Model run for an In-Ga-Zn-O thin-film transistor: under gate bias, independent traps that start empty capture electrons and the threshold voltage rises; with the bias off, they empty again. Each trap has one time constant $\tau$, the same for filling and emptying. The trap density is a round, chosen value.

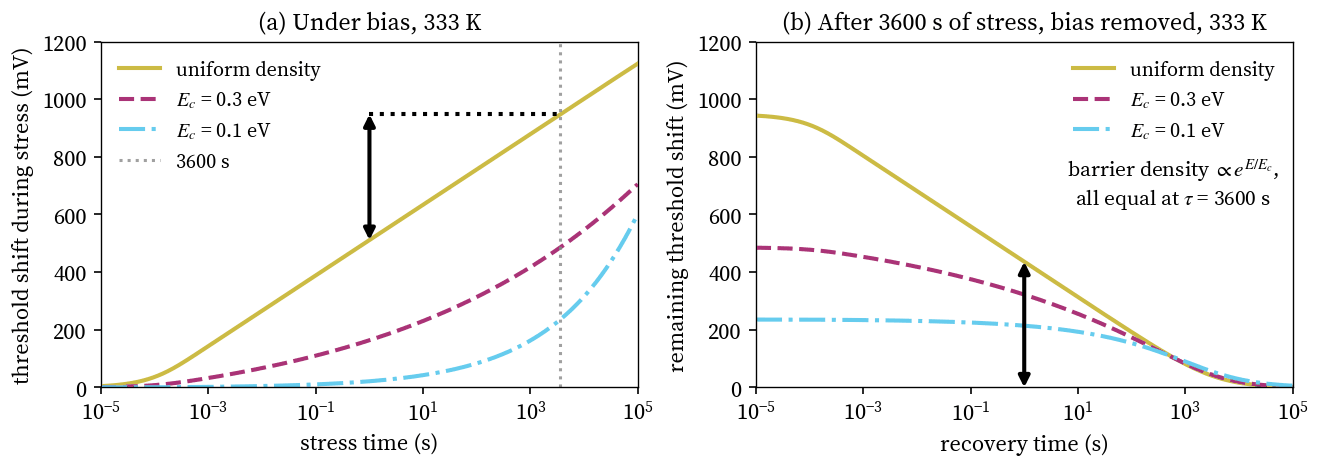

The two black arrows look equally long. The left one is the shift *gained* under bias between 1 s and 3600 s. The right one is the shift *left over* 1 s after the bias is removed. Why should they match?

First idea: it comes from the straight yellow line, so from barriers spread evenly in energy. The magenta dashed curve can test that, since it bends. In (a) I read about 485 mV at the dotted vertical and 165 mV at 1 s:

$$485-165=320\ \text{mV}.$$

Then across to magenta at 1 s in (b). It matches too, and so does light blue. Straightness isn't the reason.

Try a single trap. After stress $t_s$ and recovery $t_r$ it is filled with probability

$$(1-e^{-t_s/\tau})\,e^{-t_r/\tau}=\left[1-e^{-(t_s+t_r)/\tau}\right]-\left[1-e^{-t_r/\tau}\right].$$

Both brackets are stress fillings, at times $t_s+t_r$ and $t_r$. If it holds for each trap, it holds for any mixture of them. So the whole recovery curve is a difference of two readings on the stress curve, with no knowledge of the barriers. (Strictly, the upper reading belongs at 3601 s, which is invisible here.)

What would break it? Let every trap empty ten times more slowly than it fills. Recovery for 1 s then does the work of 0.1 s, and the left arrow must start one decade earlier. On yellow that adds about 120 mV, easy to spot.

So for a real device, where equal times are doubtful: record stress and recovery at one temperature and subtract. A mismatch would count against this equal-time model, whatever the barrier distribution.